Dear colleague,

A Verlet trajectory becomes accurate to fourth order in the time step if you subtract one term from the potential and change variables at the start and at each readout. Here are two proofs, neither of which borrows a coefficient from the other.

## Conventions and the claim

Take $H=T+V(q)$ with $T=\tfrac12\,p\cdot M^{-1}p$, where the mass matrix $M$ is constant, symmetric and positive definite. Capitals $Q(t),P(t)$ denote the true solution of Hamilton's equations, and $q_n,p_n$ the numbers the integrator holds at time $t_n=nh$. I fix a final time $t_f$ and suppose that the solution exists slightly beyond both ends of $0\le t\le t_f$, with $V$ smooth in a neighbourhood of it. A remainder $O(h^k)$ is bounded by a constant times $h^k$ for sufficiently small $h$. The constant may depend on the system, the trajectory and $t_f$, but not on $h$ or $n$.

Write $V''$ for the Hessian and define

$$v=M^{-1}p,\qquad a=-M^{-1}\nabla V,$$

$$A=v\cdot V''v,\qquad B=|\nabla V|_M^2=\nabla V\cdot M^{-1}\nabla V.$$

One Verlet step $\Psi$ in a potential $U$ is a half kick, a drift and a half kick:

$$\begin{aligned}p_{n+1/2}&=p_n-\tfrac h2\nabla U(q_n),\\ q_{n+1}&=q_n+hM^{-1}p_{n+1/2},\\ p_{n+1}&=p_{n+1/2}-\tfrac h2\nabla U(q_{n+1}).\end{aligned}\tag{1}$$

I use the family of potentials

$$U=V-\kappa h^2B,\qquad \nabla U=\nabla V-2\kappa h^2V''M^{-1}\nabla V.\tag{2}$$

Plain Verlet has $\kappa=0$. The Takahashi–Imada, or Rowlands, kernel has $\kappa=1/24$; "kernel" means the step that is repeated.

**The claim.** Pre-process the initial data, with the derivatives of $V$ taken at $Q(0)$:

$$q_0=Q(0)+\frac{h^2}{12}M^{-1}\nabla V,\qquad p_0=P(0)-\frac{h^2}{12}V''M^{-1}P(0).\tag{3}$$

Run the kernel with $\kappa=1/24$. At a readout, post-process a copy of the state, with the derivatives taken at $q_n$:

$$\hat Q_n=q_n-\frac{h^2}{12}M^{-1}\nabla V,\qquad \hat P_n=p_n+\frac{h^2}{12}V''M^{-1}p_n.\tag{4}$$

Then, for $0\le t_n\le t_f$,

$$\hat Q_n=Q(t_n)+O(h^4),\qquad \hat P_n=P(t_n)+O(h^4).\tag{5}$$

A kernel that reaches order four after a change of variables close to the identity is said to have *effective order four*.

## First route: a modified Hamiltonian and a canonical change

### The Hamiltonian that the step follows

My Poisson bracket is $\{F,J\}=\nabla_qF\cdot\nabla_pJ-\nabla_pF\cdot\nabla_qJ$. Let $\varphi_F^t$ be the flow generated by $F$, and put $D_Fg=\{g,F\}$. Along that flow $\dot g=D_Fg$, so the Taylor series of $g\circ\varphi_F^t$ is $e^{tD_F}g$.

The kick in (1) is the flow of $U$ and the drift is the flow of $T$. One step therefore acts on functions as $e^{X/2}e^Ye^{X/2}$, with $X=hD_U$ and $Y=hD_T$. The product reads the same in both directions, so the ordering convention for composed maps does not affect it. The symmetric Baker–Campbell–Hausdorff formula gives its logarithm:

$$X+Y+\frac1{12}[Y,[Y,X]]-\frac1{24}[X,[X,Y]]+O(h^5).\tag{6}$$

Terms of even degree are absent because reversing the signs of $X$ and $Y$ inverts the product, and so reverses the sign of its logarithm.

The Jacobi identity gives $[D_F,D_J]=-D_{\{F,J\}}$. In a double commutator this minus sign occurs twice, so double commutators correspond to double brackets with no change of sign. Since $\{U,T\}=v\cdot\nabla U$, the two that we need are

$$\{T,\{T,U\}\}=v\cdot U''v,\qquad \{U,\{U,T\}\}=\nabla U\cdot M^{-1}\nabla U.$$

By (2) these equal $A$ and $B$ up to $O(h^2)$. They enter (6) multiplied by $h^3$, so the difference joins the remainder. Hence

$$\Psi=\varphi_{\tilde H}^h+O(h^5),\qquad \tilde H=H+h^2\left[\frac{A}{12}-\left(\frac1{24}+\kappa\right)B\right].\tag{7}$$

The term in $A$ depends on the momenta, so no choice of $\kappa$ cancels it.

### Trading $A$ for $B$

Consider the function

$$G=p\cdot M^{-1}\nabla V,$$

which is the rate of change of the potential energy along the true motion. Its own rate of change is

$$\{G,H\}=v\cdot V''v-\nabla V\cdot M^{-1}\nabla V=A-B.\tag{8}$$

Let $\chi$ be the flow generated by $G$ through a parameter interval $\lambda h^2$, with $\lambda$ a number to be chosen. Being a Hamiltonian flow, $\chi$ is canonical. Hamilton's equations for $G$ give

$$\chi(q,p)=\left(q+\lambda h^2M^{-1}\nabla V,\;p-\lambda h^2V''M^{-1}p\right)+O(h^4),\tag{9}$$

and $\chi^{-1}$ follows on reversing the sign of $\lambda$.

A canonical change carries the flow of a Hamiltonian into the flow of the transformed Hamiltonian:

$$\chi^{-1}\circ\varphi^h_{\tilde H}\circ\chi=\varphi_K^h,\qquad K=\tilde H\circ\chi.$$

Expanding gives $K=\tilde H+\lambda h^2\{H,G\}+O(h^4)$. With (7) and (8) this is

$$K=H+h^2\left[\left(\frac1{12}-\lambda\right)A+\left(\lambda-\frac1{24}-\kappa\right)B\right]+O(h^4).\tag{10}$$

The choice $\lambda=1/12$ removes $A$. For $\kappa=0$ it leaves

$$K=H+\frac{h^2}{24}B+O(h^4).$$

Plain Verlet is thus conjugate, up to $O(h^5)$ per step, to motion in the potential $V+h^2B/24$. The remaining second-order error is a function of position, and a change of potential can cancel it. With $\kappa=1/24$, equation (10) becomes $K=H+O(h^4)$. The vector fields of $K$ and $H$ then differ by $O(h^4)$, and over a time $h$

$$\hat\Psi\equiv\chi^{-1}\circ\Psi\circ\chi=\varphi_H^h+O(h^5).\tag{11}$$

### From one step to many

Choose a norm on phase space, and let $E_n$ be the distance between the true state and the result of $n$ steps of $\hat\Psi$. The true flow over one step multiplies distances by at most $1+Lh$, for some constant $L>0$. By (11), with a constant $C$,

$$E_{n+1}\le(1+Lh)E_n+Ch^5,\qquad E_0=0.$$

Summing the geometric series gives

$$E_n\le\frac CL\left(e^{Lt_f}-1\right)h^4.$$

For small $h$ this bound also keeps the iterates inside the neighbourhood where the estimates hold.

In a product of steps each inner $\chi$ meets its inverse, so

$$\hat\Psi^n=\chi^{-1}\circ\Psi^n\circ\chi.$$

You therefore apply $\chi$ once, iterate the kernel, and apply $\chi^{-1}$ when you want a reading. Equations (3) and (4) are these two maps truncated as in (9). Each truncation makes one error of order $h^4$. The first is propagated by $\Psi^n$, whose Lipschitz constant is bounded for $nh\le t_f$ because that of $\Psi$ is $1+O(h)$. This proves (5).

## Second route: a curve that nearly solves the difference equation

### Eliminating the momenta

Let $a'=-M^{-1}V''$ be the Jacobian matrix of the acceleration, and $a''(v,v)$ its second derivative taken twice along $v$. By (2), the acceleration used in the step is

$$a_h=-M^{-1}\nabla U=a+2\kappa h^2a'a.$$

Put $u_n=M^{-1}p_n$. Reading (1) forwards and backwards from step $n$ gives

$$q_{n\pm1}=q_n\pm hu_n+\tfrac12h^2a_h(q_n).\tag{12}$$

The sum and the difference of these two equations are

$$\frac{q_{n+1}-2q_n+q_{n-1}}{h^2}=a_h(q_n),\qquad u_n=\frac{q_{n+1}-q_{n-1}}{2h}.\tag{13}$$

### The displaced curve

The true motion obeys $\ddot Q=a(Q)$. In this route $v$ stands for $\dot Q$, and $a$ and its derivatives are evaluated at $Q(t)$ unless another argument is shown. The chain rule gives

$$Q^{(3)}=\dot a=a'v,\qquad Q^{(4)}=\ddot a=a''(v,v)+a'a.$$

I displace the true trajectory along its acceleration,

$$y(t)=Q(t)-\mu h^2a(Q(t)),$$

with $\mu$ an unknown number. The amount by which $y$ fails to satisfy the recurrence in (13) is the residual

$$r(t)=\frac{y(t+h)-2y(t)+y(t-h)}{h^2}-a_h(y(t)).$$

By Taylor's theorem the second difference quotient of $Q$ is $a+h^2\ddot a/12+O(h^4)$, and that of $a(Q)$ is $\ddot a+O(h^2)$. The first term of $r$ is therefore

$$a+\left(\frac1{12}-\mu\right)h^2\left[a''(v,v)+a'a\right]+O(h^4).$$

Expanding the second term about $Q$ gives

$$a_h(y)=a+(2\kappa-\mu)h^2a'a+O(h^4).$$

On subtraction $\mu$ drops out of the coefficient of $a'a$:

$$r=h^2\left[\left(\frac1{12}-\mu\right)a''(v,v)+\left(\frac1{12}-2\kappa\right)a'a\right]+O(h^4).\tag{14}$$

Both coefficients vanish for $\mu=1/12$ and $\kappa=1/24$, and then $r=O(h^4)$. The displacement removes the term that depends on velocity, and the modified potential removes the other.

According to (13), the integrator's velocity is a central difference. For the displaced curve that difference is

$$w(t)=\frac{y(t+h)-y(t-h)}{2h}=v+\left(\frac16-\mu\right)h^2a'v+O(h^4).\tag{15}$$

Here $1/6$ comes from the third derivative of $Q$, and $-\mu$ from the first derivative of the displacement. For $\mu=1/12$, the pre-processor (3) says precisely that $q_0=y(0)$ and $u_0=v+h^2a'v/12$. Thus $u_0=w(0)+O(h^4)$.

### The iterates stay near the curve

Fix $\mu=1/12$ and $\kappa=1/24$. Define the position error and its difference quotient by

$$e_n=q_n-y(t_n),\qquad d_n=\frac{e_{n+1}-e_n}{h}.$$

Subtracting the equation for $y$ from (13) gives

$$e_n=e_{n-1}+hd_{n-1},$$

$$d_n=d_{n-1}+h\left[a_h(q_n)-a_h(y(t_n))\right]-h\,r(t_n).$$

Let $\Lambda^2$ be a Lipschitz constant of $a_h$ near the trajectory, valid for all small $h$, and let $|r|\le C'h^4$. The combination $S_n=\Lambda|e_n|+|d_n|$ then satisfies

$$S_n\le(1+\Lambda h)^2S_{n-1}+C'h^5,$$

and iteration gives

$$S_n\le e^{2\Lambda t_f}\left(S_0+C't_fh^4\right).\tag{16}$$

It remains to bound $S_0$. We have $e_0=0$, and the definitions of $w$ and $r$ give

$$y(h)=y(0)+hw(0)+\tfrac12h^2\left[a_h(y(0))+r(0)\right].$$

Comparison with (12) shows that $d_0=u_0-w(0)-hr(0)/2=O(h^4)$. By (16), both $e_n$ and $d_n$ are $O(h^4)$, which also keeps the iterates in the region where $\Lambda$ applies. The velocity error $u_n-w(t_n)=(d_n+d_{n-1})/2$ is of the same order. Hence

$$q_n=Q-\frac{h^2}{12}a+O(h^4),\qquad u_n=v+\frac{h^2}{12}a'v+O(h^4).$$

In the terms already carrying $h^2$, replacing $Q,v$ by $q_n,u_n$ costs $O(h^4)$. Solving for the true state gives

$$Q(t_n)=q_n+\frac{h^2}{12}a(q_n)+O(h^4),\qquad \dot Q(t_n)=u_n-\frac{h^2}{12}a'(q_n)u_n+O(h^4).$$

After the second equation is multiplied by $M$, these are the post-processor (4), and (5) is proved again.

## What each route assumes

**Both routes** take constant masses, a constant step and a force that depends on position alone, so the dynamics contains no friction or random force. Both hold $t_f$ fixed as $h$ tends to zero, and both bounds contain a factor that grows exponentially with $t_f$. Both start from the kick–drift–kick ordering (1), to which the processors (3) and (4) belong.

**The first route** assumes Hamiltonian structure. The force must be a gradient for the kick to be a Hamiltonian flow, and the change of variables must be canonical for $K$ to generate the transformed motion. I took $V$ smooth so that the operator series could be read as Taylor expansions with remainders. Their convergence is not needed, since I used finitely many terms.

These premises also show that the kernel is symplectic, because it is a composition of Hamiltonian flows. They tell you how to read the energy as well. Equations (8) and (9) give

$$H(q_n,p_n)=H(Q,P)-\frac{h^2}{12}(A-B)+O(h^4).$$

The energy of the unprocessed state varies at order $h^2$ wherever $A-B$ varies along the trajectory. By (5), the energy of the processed state is constant to $O(h^4)$.

**The second route** assumes an equation of the form $\ddot Q=a(Q)$, with four continuous derivatives of $a$, that is, five of $V$. This gives $Q$ the six derivatives needed for the remainder in (14). The argument uses neither brackets nor the symmetry of $V''$. It therefore holds for forces that are not gradients, with kernel and processors written in terms of $a$ and $a'$, and it makes no statement about symplecticity.

It also tolerates any change of $a_h$ by $O(h^4)$ that keeps a uniform Lipschitz bound. Since

$$a\!\left(q+\frac{h^2}{12}a(q)\right)=a+\frac{h^2}{12}a'a+O(h^4),$$

you may replace the Hessian in the kernel by a second force evaluation at a shifted position and keep effective order four.

**The two routes fix the processor differently.** For a harmonic force $a''=0$, so (14) leaves $\mu$ free. In one dimension the position is then scaled by $1-\mu h^2a'$ and, by (15), the velocity by $1+(1/6-\mu)h^2a'$. Phase-space area is preserved at order $h^2$ when $1/6-\mu=\mu$, which is $\mu=1/12$. The first route imposes this condition from the outset. In the second, it is the anharmonic term $a''(v,v)$ that forces the same value.

## An anharmonic Einstein model of tungsten

Let each atom, of mass $m$ equal to 183.84 amu, be bound to its own site, with each Cartesian displacement $x$ moving independently in

$$V=m\omega^2\left(\frac{x^2}{2}+\frac{x^4}{4\ell^2}\right).$$

I set $\omega^2$ equal to the mean squared frequency of a Debye spectrum, whose density is proportional to the squared frequency up to the cutoff $k_B\Theta_D/\hbar$. This gives $\omega=\sqrt{3/5}\,k_B\Theta_D/\hbar$. The compiled Debye temperature of tungsten, 400 K (listed by Wikipedia), makes $\omega/2\pi$ equal to 6.46 THz. For the anharmonic length $\ell$ I assume 0.2 Å, so the results below are the model's and not the metal's.

With $s=\omega h$, the kernel's potential is

$$U=V-\frac{m\omega^2s^2}{24}\left(x+\frac{x^3}{\ell^2}\right)^2,$$

and the pre-processor is

$$x\mapsto x+\frac{s^2}{12}\left(x+\frac{x^3}{\ell^2}\right),\qquad p\mapsto p\left[1-\frac{s^2}{12}\left(1+\frac{3x^2}{\ell^2}\right)\right].$$

The post-processor has the opposite signs in front of $s^2/12$.

Release an atom from rest at a displacement $x_0$ of 0.1 Å along one axis. Then $\varepsilon=x_0^2/\ell^2$ is 0.25 and the energy is 0.176 eV. Energy conservation, with the substitution $x=x_0\sin\phi$, gives the time of first arrival at the site:

$$t_f=\frac1\omega\int_0^{\pi/2}\frac{d\phi}{\sqrt{1+\tfrac12\varepsilon(1+\sin^2\phi)}}.$$

This is 35.6 fs. At that moment the true position is zero and the true velocity is $-\omega x_0\sqrt{1+\varepsilon/2}$.

I cover the interval in 4 steps of 8.89 fs and again in 8 steps of 4.44 fs. The table gives computed minus true values, in units of $x_0$ for the position and $\omega x_0$ for the velocity. "Kernel alone" omits both processors.

| Method | Quantity | 4 steps | 8 steps | Ratio |
|---|---|---|---|---|
| Plain Verlet | position | −0.00986 | −0.00244 | 4.0 |
| Plain Verlet | velocity | 0.0197 | 0.00488 | 4.0 |
| Kernel alone | position | 0.00337 | 8.17 × 10⁻⁴ | 4.1 |
| Kernel alone | velocity | 0.0272 | 0.00685 | 4.0 |
| Processed kernel | position | 2.24 × 10⁻⁴ | 1.36 × 10⁻⁵ | 16.4 |
| Processed kernel | velocity | 4.02 × 10⁻⁴ | 2.52 × 10⁻⁵ | 16.0 |

Halving the step divides the errors of the first two methods by about 4 and those of the processed kernel by about 16. To obtain fourth-order positions and velocities in this model, you need the processing as well as the modified potential.

The harmonic limit $\ell\to\infty$ shows what processing cannot change. The step is then a linear map with determinant 1 and trace $2-s^2(1-2\kappa s^2)$. Its eigenvalues are $e^{\pm i\theta}$, where

$$2-2\cos\theta=s^2(1-2\kappa s^2).$$

The angle is real and the motion bounded when the right side lies strictly between 0 and 4. For plain Verlet this means $0<s<2$. For the kernel the right side never exceeds 3, and the condition is $0<s<2\sqrt3$.

The ratio of computed to true frequency is $\theta/s$. Expanding for small $s$ gives

$$\frac\theta s=1+\frac{s^2}{24}+O(s^4)\quad(\kappa=0),\qquad \frac\theta s=1-\frac{s^4}{720}+O(s^6)\quad\left(\kappa=\tfrac1{24}\right).$$

At the step of 8.89 fs, the relative frequency errors from the unexpanded relation are 0.00550 for plain Verlet and −2.39 × 10⁻⁵ for the kernel. A change of variables leaves the eigenvalues unchanged. You therefore get the fourth-order harmonic frequency from the kernel even without processing, and no processor can raise plain Verlet above effective order two or the Takahashi–Imada kernel above effective order four.

The slopes at small steps, 2 for plain Verlet and 4 for the kernel, display these effective orders when the harmonic frequency error $|\theta/s-1|$ is plotted against $s$ on logarithmic axes. At the marked step of 8.89 fs, where $s$ is 0.361, both errors lie close to their leading terms, $s^2/24$ and $s^4/720$, and the kernel's is smaller by a factor of about 230. Both rise above those terms as $s$ approaches 2, the stability limit of plain Verlet.

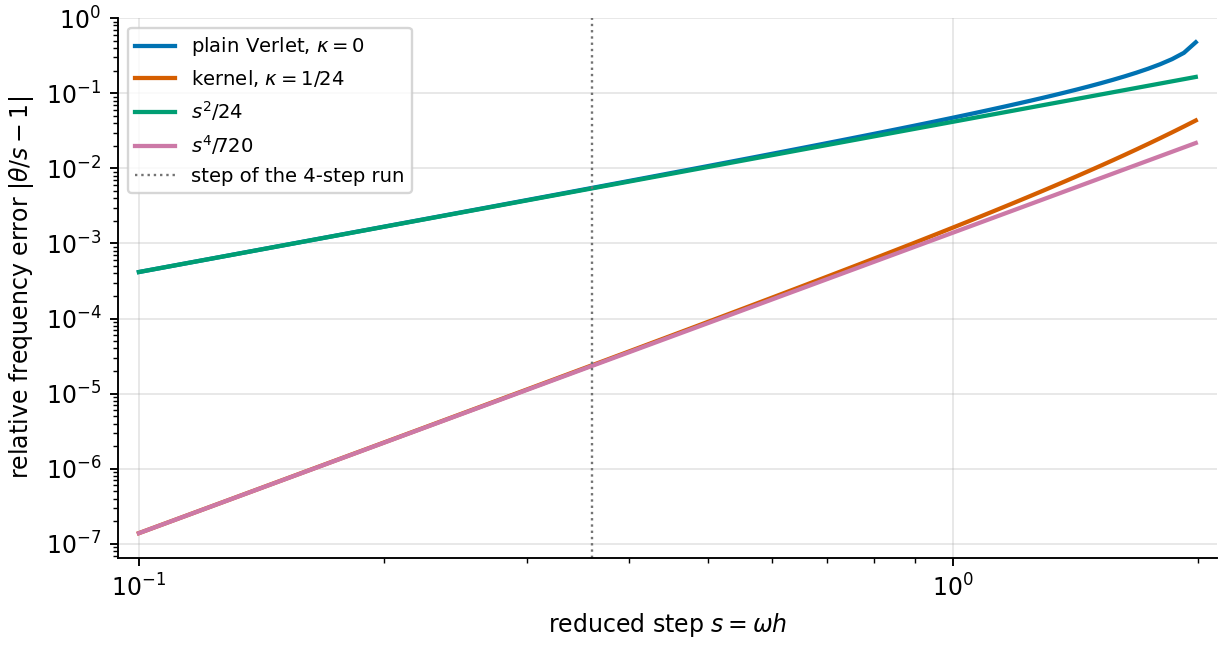

